Why should the two ²D terms of Cr³⁺ (3d³) have a definite seniority?

I have been working through the Lie-group classification of the d shell. Projecting the weights of SO(5) on the rotation axis gives (11) = PF, (20) = DG, (21) = PDFGH and (22) = SDFGI. No L is repeated inside a representation, and the conclusion is that seniority v, spin S and orbital angular momentum L label every term of dⁿ. For Cr³⁺ this gives eight terms, with the two ²D terms told apart by v = 1 and v = 3.

What bothers me is that the Hamiltonian appears nowhere in the argument. What am I assuming when I call these eight sets of states the terms of the ion? If I drop that assumption, what is the first correction, and how large is it for 3d³?

Answer

The branching rules label a basis. When you take every member of that basis to be an energy eigenstate without calculating a matrix element, you assume that the electron repulsion commutes with all of SO(5), beyond its subgroup of rotations. I show below that this amounts to setting the Racah parameter B to zero, that B is positive for every radial function, and that in d³ a positive B mixes the two ²D terms. In a hydrogen-like model of the 3d shell, each ²D eigenstate contains the other seniority with a weight of 20.7%.

1. Premises

Take n electrons in five orbitals with l = 2 and m = −2, …, 2, all sharing one real, normalised radial function f(r)/r. The states are restricted to this one configuration. There is no spin–orbit coupling and no external field. The one-electron energy is then the same for all states of dⁿ and can be dropped, which leaves the repulsion

V = Σ e²/(4πε₀rᵢⱼ), summed over pairs i < j.

V commutes with orbital rotations and with spin rotations. A term is a multiplet of (2S + 1)(2L + 1) eigenstates of V, and the letters S, P, D, F, G, H, I stand for L = 0 to 6. Phases follow Condon and Shortley.

SO(5) is the group of unitary transformations of the five orbitals, with determinant 1, that leave the ¹S pair state Σ(−1)ᵐ|m, −m⟩ unchanged. It acts on all electrons alike and leaves the spins alone. Rotations preserve this pair state, so SO(3) is a subgroup. A state has seniority v if it is made by adding (n − v)/2 such pairs to a v-electron state that contains none.

2. What the weight projection proves

A diagonal element of SO(5) multiplies the orbitals m = ±2 by exp(±iφ₁), the orbitals m = ±1 by exp(±iφ₂), and the orbital m = 0 by 1. For the representation with highest weight (w₁w₂), Weyl's character formula reads

χ = N(p, q)/N(3/2, 1/2), with p = w₁ + 3/2 and q = w₂ + 1/2,

N(p, q) = sin(pφ₁) sin(qφ₂) − sin(qφ₁) sin(pφ₂).

A rotation about the z axis multiplies orbital m by exp(imφ), so projecting the weights means putting φ₁ = 2φ and φ₂ = φ. On this line N factorises:

N = −4 sin(pφ) sin(qφ) sin((p + q)φ/2) sin((p − q)φ/2).

Write [k] = sin(kφ/2)/sin(φ/2), so that the SO(3) character of angular momentum L is [2L + 1]. Then

χ = [2w₁ + 3][2w₂ + 1][w₁ + w₂ + 2][w₁ − w₂ + 1]/([2][3]).

The Pauli principle allows at most two electrons in an orbital, so w₁ ≤ 2, and there are six cases:

(00): [1], giving S
(10): [5], giving D
(11): [4][5]/[2] = [3] + [7], giving P, F
(20): [4][7]/[2] = [5] + [9], giving D, G
(21): [5][7] = [3] + [5] + [7] + [9] + [11], giving P, D, F, G, H
(22): [5][6][7]/([2][3]) = [1] + [5] + [7] + [9] + [13], giving S, D, F, G, I

By Racah's seniority rule, each combination (v, S) allowed in dⁿ carries one of these representations, the one with v/2 − S entries equal to 2 and min(2S, 5 − v) entries equal to 1. No L is repeated in any line, so v, S and L single out one multiplet of the basis. For d³ the list is

v = 3, S = 3/2, (11): ⁴P, ⁴F
v = 3, S = 1/2, (21): ²P, ²D, ²F, ²G, ²H
v = 1, S = 1/2, (10): ²D

Up to here the argument decomposes a vector space and uses no property of V.

3. Where the assumption enters

It enters at the next step, when the eight multiplets are identified with the eight terms.

For six of them, conservation of S and L does the job. Each of ⁴P, ⁴F, ²P, ²F, ²G and ²H occurs once, so V has no other multiplet to connect it to. These six are eigenstates, with v = 3, whatever the radial function.

The two ²D multiplets have the same S and L, and rotational symmetry permits a matrix element between them. What distinguishes them is that one belongs to (10) and the other to (21). If V commutes with SO(5), Schur's lemma forbids matrix elements between these inequivalent representations, and both multiplets are eigenstates. That is the assumption. By the same lemma it also makes V a constant on each of the three representations, so that the eight terms fall on three energies.

4. What the assumption demands of the Coulomb interaction

V is a sum over pairs, so begin with two electrons. The symmetric orbital states are spin singlets and form (00) = ¹S and (20) = ¹D, ¹G. The antisymmetric ones are triplets and form (11) = ³P, ³F. The multipole expansion of 1/r₁₂ gives the energy of a pair with orbital angular momentum L′ as

U(L′) = 25 (−1)^L′ Σₖ (2 k 2; 0 0 0)² {2 2 L′; 2 2 k} F⁽ᵏ⁾, with k = 0, 2, 4.

Round and curly brackets are 3j and 6j symbols, with a semicolon between the rows. With r₋ the smaller and r₊ the larger of r₁ and r₂, the Slater integrals are

F⁽ᵏ⁾ = (e²/4πε₀) ∫∫ f(r₁)² f(r₂)² (r₋ᵏ/r₊ᵏ⁺¹) dr₁ dr₂.

Define the Racah parameters by

A = F⁽⁰⁾ − F⁽⁴⁾/9,  B = F⁽²⁾/49 − 5F⁽⁴⁾/441,  C = 5F⁽⁴⁾/63.

The five pair energies become

(00): U(¹S) = A + 14B + 7C
(20): U(¹D) = A − 3B + 2C,  U(¹G) = A + 4B + 2C
(11): U(³P) = A + 7B,  U(³F) = A − 8B

The pair interaction commutes with SO(5) if and only if it is constant on each of these three representations. The two splittings that have to vanish are

U(³P) − U(³F) = 15B,  U(¹G) − U(¹D) = 7B.  (1)

So the assumption is the single condition B = 0. The parts of V proportional to A and C commute with SO(5) for any number of electrons, and the part proportional to B breaks the symmetry.

No radial function meets this condition. The integrand of F⁽⁴⁾ is that of F⁽²⁾ multiplied by (r₋/r₊)², which is less than 1 except on the line r₁ = r₂. Hence 0 < F⁽⁴⁾ < F⁽²⁾, and the ratio that measures the symmetry breaking obeys

x = B/C = (9F⁽²⁾/F⁽⁴⁾ − 5)/35 > 4/35.  (2)

5. The three-electron matrix

To find what B does in d³, couple electrons 1 and 2 to one of the five pair terms (S′, L′), called the parent, and couple electron 3 to it to give the total S and L. The allowed parents are those that satisfy the triangle conditions. The repulsion between electrons 1 and 2 is diagonal in this basis, with the values U(L′).

The parent states are antisymmetric in electrons 1 and 2. On such states the projector onto fully antisymmetric states is Q = (1 − T₁₃ − T₂₃)/3, where Tᵢⱼ exchanges two electrons. Since T₁₃ = T₁₂T₂₃T₁₂, the two exchanges have equal matrix elements between parent states. Each is a product of an orbital and a spin recoupling coefficient. Because L′ + S′ is even for every parent, the phases combine to a single minus sign, and

Q(L′, L″) = (1/3) (δ + 2√(g′g″) {2 2 L′; 2 L L″} {½ ½ S′; ½ S S″}).  (3)

Here δ is 1 for equal parents and 0 otherwise, g′ = (2L′ + 1)(2S′ + 1), and g″ is the same for the second parent.

An antisymmetric state is a real unit vector c with Qc = c. Its components are the coefficients of fractional parentage. The three pairs contribute equally between antisymmetric states, so for two such vectors c and c̃

⟨c|V|c̃⟩ = 3 Σ c(L′) c̃(L′) U(L′), summed over parents.  (4)

For a term that occurs once, Q has rank one and c(L′)² = Q(L′, L′). The energy is then the sum of the pair energies weighted by 3Q(L′, L′), the mean number of pairs of each kind. Each of the three pairs contributes A, and this sum, common to all terms, is written E₀. Equation (3) gives these numbers and energies:

Term | ¹S | ³P | ¹D | ³F | ¹G | energy
⁴F | 0 | 3/5 | 0 | 12/5 | 0 | E₀ − 15B
⁴P | 0 | 8/5 | 0 | 7/5 | 0 | E₀
²P | 0 | 7/10 | 3/2 | 4/5 | 0 | E₀ − 6B + 3C
²F | 0 | 6/5 | 3/7 | 3/10 | 15/14 | E₀ + 9B + 3C
²G | 0 | 0 | 5/7 | 3/2 | 11/14 | E₀ − 11B + 3C
²H | 0 | 0 | 0 | 3/2 | 3/2 | E₀ − 6B + 3C

For ²D all five parents are allowed and Q has rank two. With the parents in the order ¹S, ³P, ¹D, ³F, ¹G, the first two columns of Q are

(4, −3, −√5, −√21, −3)/15  and  (−2, 5, −√5, 0, 4)/10.

The first column is the antisymmetrised product of a ¹S pair and one more electron, which is the definition of v = 1. Normalising it gives

c₁ = (4, −3, −√5, −√21, −3)/√60.

Remove from the second column its projection on c₁ and normalise the remainder. With a choice of overall sign, this gives

c₃ = (0, −7, 3√5, √21, −5)/√140.

This vector has no ¹S parent, so it is the state with v = 3. Call the two states |1⟩ and |3⟩. From (4), their diagonal elements are

V₁₁ = E₀ + 7B + 7C,  V₃₃ = E₀ + 3B + 3C,

and the element between them is

V₁₃ = (3/(20√21)) (21(U(³P) − U(³F)) + 15(U(¹G) − U(¹D))) = 3√21 B.  (5)

The mixing element is built from the two splittings in (1). They have the same sign and enter with positive coefficients, so they cannot cancel. For the Coulomb interaction, B = 0 is therefore necessary as well as sufficient for the ²D terms to have definite seniority.

At B = 0 the energies reduce to E₀ for both quartets, E₀ + 3C for the five doublets of (21), and E₀ + 7C for the doublet of (10). These are the three energies that Schur's lemma required.

6. The first correction

Treat the part of V proportional to B as the perturbation. At first order it shifts each multiplet by its diagonal element, which splits (11) and (21) as listed above. For the six terms that occur once, the energy is linear in B and there is no further correction.

The two ²D multiplets start a distance 4C apart. Label the upper eigenstate + and the lower −. First-order perturbation theory gives

|+⟩ ≈ |1⟩ + η|3⟩,  |−⟩ ≈ |3⟩ − η|1⟩,  η = 3√21 B/(4C).  (6)

This admixture is the first correction to the labelling. It reaches the energies at second order:

E₊ ≈ E₀ + 7C + 7B + 189B²/(4C),
E₋ ≈ E₀ + 3C + 3B − 189B²/(4C).  (7)

To see how far (6) and (7) can be trusted, diagonalise the 2 × 2 block. Its mean diagonal element is E₀ + 5B + 5C, and half the difference of its diagonal elements is 2(B + C). The eigenvalues are

E± = E₀ + 5B + 5C ± √(193B² + 8BC + 4C²),  (8)

and the eigenvectors are

|+⟩ = cos θ |1⟩ + sin θ |3⟩,  |−⟩ = cos θ |3⟩ − sin θ |1⟩,

t = tan 2θ = 3√21 x/(2(1 + x)), with 0 < θ < π/4.  (9)

Expanding (8) and (9) in x returns (7) and (6). Each eigenstate contains the other seniority with the weight

sin²θ = (1 − 1/√(1 + t²))/2,  (10)

and each energy is pushed away from its diagonal value by

Δ = 2(B + C)(√(1 + t²) − 1).  (11)

Two consequences follow before any radial function is chosen.

First, the weight is bounded on both sides. By (9), t increases with x. The bound (2) gives t > 2√21/13, and the limit x → ∞ gives t < 3√21/2. Under the premises of section 1, for every radial function,

9.13% < sin²θ < 42.8%.

The upper bound is below one half, so the upper ²D term is predominantly v = 1 and the lower one predominantly v = 3. The lower bound shows that no choice of orbital removes the mixing. Multiplying the whole repulsion by a small factor leaves θ unchanged too, because the gap and the coupling are multiplied alike.

The weight sin²θ, plotted from (10) against x = B/C, levels off at 42.8%, while the weight η²/(1 + η²) in the normalised first-order states (6) lies above it and keeps rising towards one. The mixing dies away only to the left of x = 4/35, where no radial function can reach. The hydrogen-like orbital of section 7 sits at x = 0.251, where the exact curve is steep and the two curves have already parted.

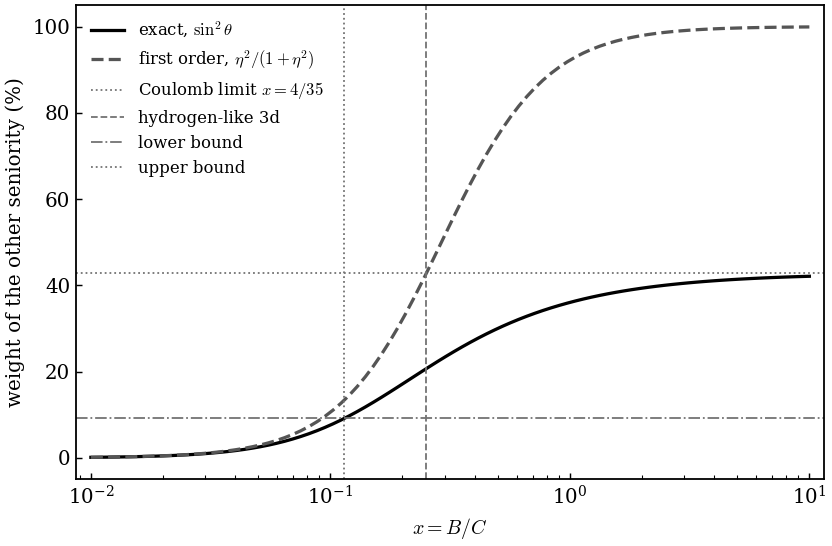

Second, the perturbation series has a finite range. The square root in (8) has branch points where 193x² + 8x + 4 = 0, that is, at x = (−4 ± 6i√21)/193. Their modulus is the radius of convergence of the energy series in x:

2/√193 = 0.144.

7. How large it is for 3d³

As a model of the Cr³⁺ shell, take the nodeless hydrogen-like function

f(r) ∝ r³ exp(−Zr/(3a₀)),

with a₀ the Bohr radius and an assumed effective charge Z = 8. The numbers that follow belong to this model.

With ρ = 2Zr/(3a₀), the radial probability is ρ⁶ exp(−ρ) dρ/6!. In the Slater integral, put u = r₋/r₊ and integrate over r₊, counting both orderings of r₁ and r₂. With the Hartree energy Eₕ = e²/(4πε₀a₀), the result is

F⁽ᵏ⁾ = (4/3) (12!/(6!)²) Z Eₕ ∫₀¹ u⁶⁺ᵏ (1 + u)⁻¹³ du.

This gives F⁽²⁾ = 0.04542 Z Eₕ and F⁽⁴⁾ = 0.02962 Z Eₕ. Their ratio is F⁽⁴⁾/F⁽²⁾ = 15/23, so x = 0.251 for any Z. Expressed as wavenumbers, that is, divided by hc,

B = 1038 cm⁻¹,  C = 4128 cm⁻¹.

The coupling is V₁₃ = 14268 cm⁻¹, against a diagonal separation V₁₁ − V₃₃ = 20663 cm⁻¹. Equations (9) and (10) give

t = 1.38,  θ = 27.0°,  sin²θ = 20.7%.

These three numbers are independent of Z. They do depend on the shape of the orbital, through F⁽⁴⁾/F⁽²⁾: assumed ratios of 0.6 and 0.7 in place of 15/23 give weights of 22.6% and 18.9%.

Here are the eight terms in cm⁻¹ above ⁴F, a difference from which E₀ drops out. The first column of energies keeps the model's C and imposes the assumption B = 0. The second adds the diagonal elements of the B part. The third uses (8) for the ²D terms.

Term | B = 0 | first order in B | diagonalised
⁴F | 0 | 0 | 0
⁴P | 0 | 15568 | 15568
²G | 12384 | 16535 | 16535
²P | 12384 | 21724 | 21724
²H | 12384 | 21724 | 21724
lower ²D | 12384 | 31065 | 23781
²F | 12384 | 37292 | 37292
upper ²D | 28895 | 51728 | 59012

The mixing moves each ²D term by Δ = 7284 cm⁻¹. For the lower one, this is 23.4% of the height above ⁴F that it would have with pure seniority. Its distance from ²H shrinks from 9341 cm⁻¹ to 2056 cm⁻¹.

The leading corrections have the right sign and overshoot. Equation (6) gives an amplitude ratio η = 0.864, where the diagonalisation gives tan θ = 0.511. Equation (7) gives a shift of 12330 cm⁻¹, which is 69% larger than Δ. The model's x is 1.75 times the radius of convergence, so the energy series in B/C diverges.

Keeping the diagonal B terms in the energy denominator amounts to expanding (11) in t. The leading term is then V₁₃²/(4(B + C)) = 9853 cm⁻¹, which is 35% larger than Δ. This series has its branch points at t = ±i, and the model has t > 1, so it diverges as well. The size of the correction has to be taken from the closed forms (8) to (11).

Finally, the mixing changes the quantity that seniority counts. The mean number of ¹S pairs is 3c(¹S)², which is 4/5 in |1⟩ and zero in |3⟩. In the eigenstates it is (4/5)cos²θ = 0.635 for the upper ²D term and (4/5)sin²θ = 0.165 for the lower one. In this model of 3d³, six of the eight terms have v = 3 as a quantum number, while for the two ²D terms the labels v = 1 and v = 3 name a component that makes up 79.3% of the state.